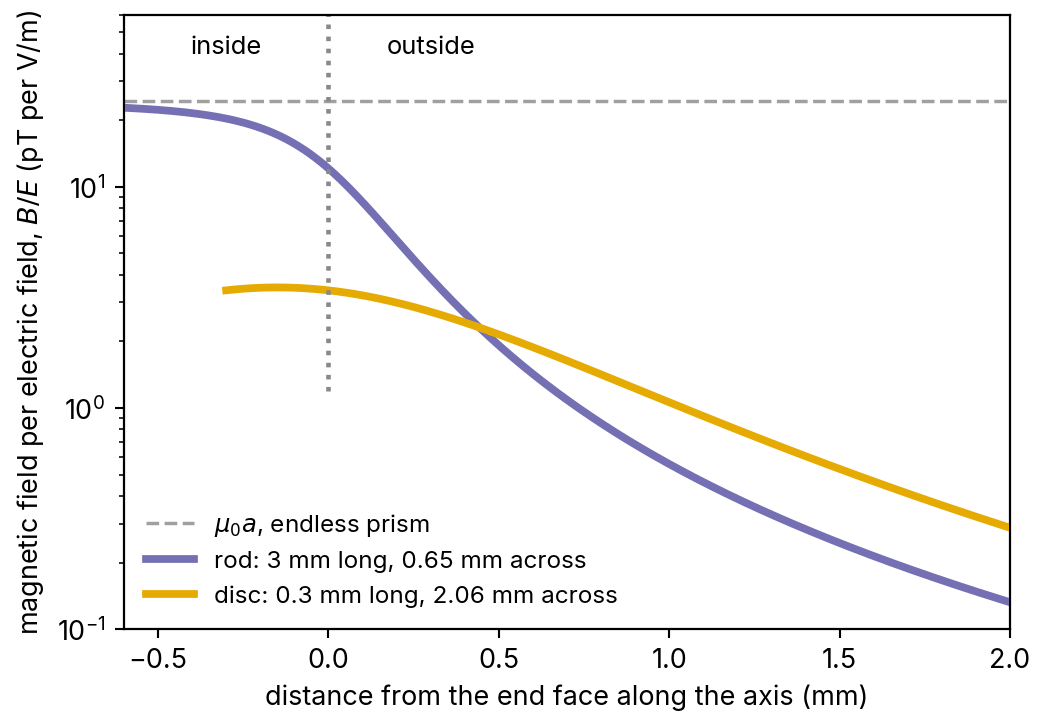

**Prediction: double every length of both samples, keeping the internal electric field fixed.**

The curves give the calculated on-axis field of two ideal, nonmagnetic cylinders of equal volume with axion angle $\theta=\pi$. Their surfaces are assumed to be magnetically gapped and to carry the smallest half-quantized Hall response, with one sign relative to the outward normal. A uniform internal field $E$ along the axis then drives a side-wall current per unit length $K=(e^2/2h)E$, which contains no sample size. By Biot–Savart, $B/E$ at a given position depends only on shape and on distance measured in sample lengths.

Both curves should therefore stretch horizontally by two about the dotted line, with no vertical shift. Find the crossing: its distance doubles, its height stays. The dashed limit does not move.

This changes the choice of sample for a sensor 0.6 mm outside the face. There the yellow disc now leads, about 1.9 to 1.4 pT per V/m. After doubling, the values to use are those drawn at 0.3 mm, where the order is reversed: the rod gains nearly a factor of three, the disc less than one and a half. The disc remains the better choice only for sensors beyond the new crossing.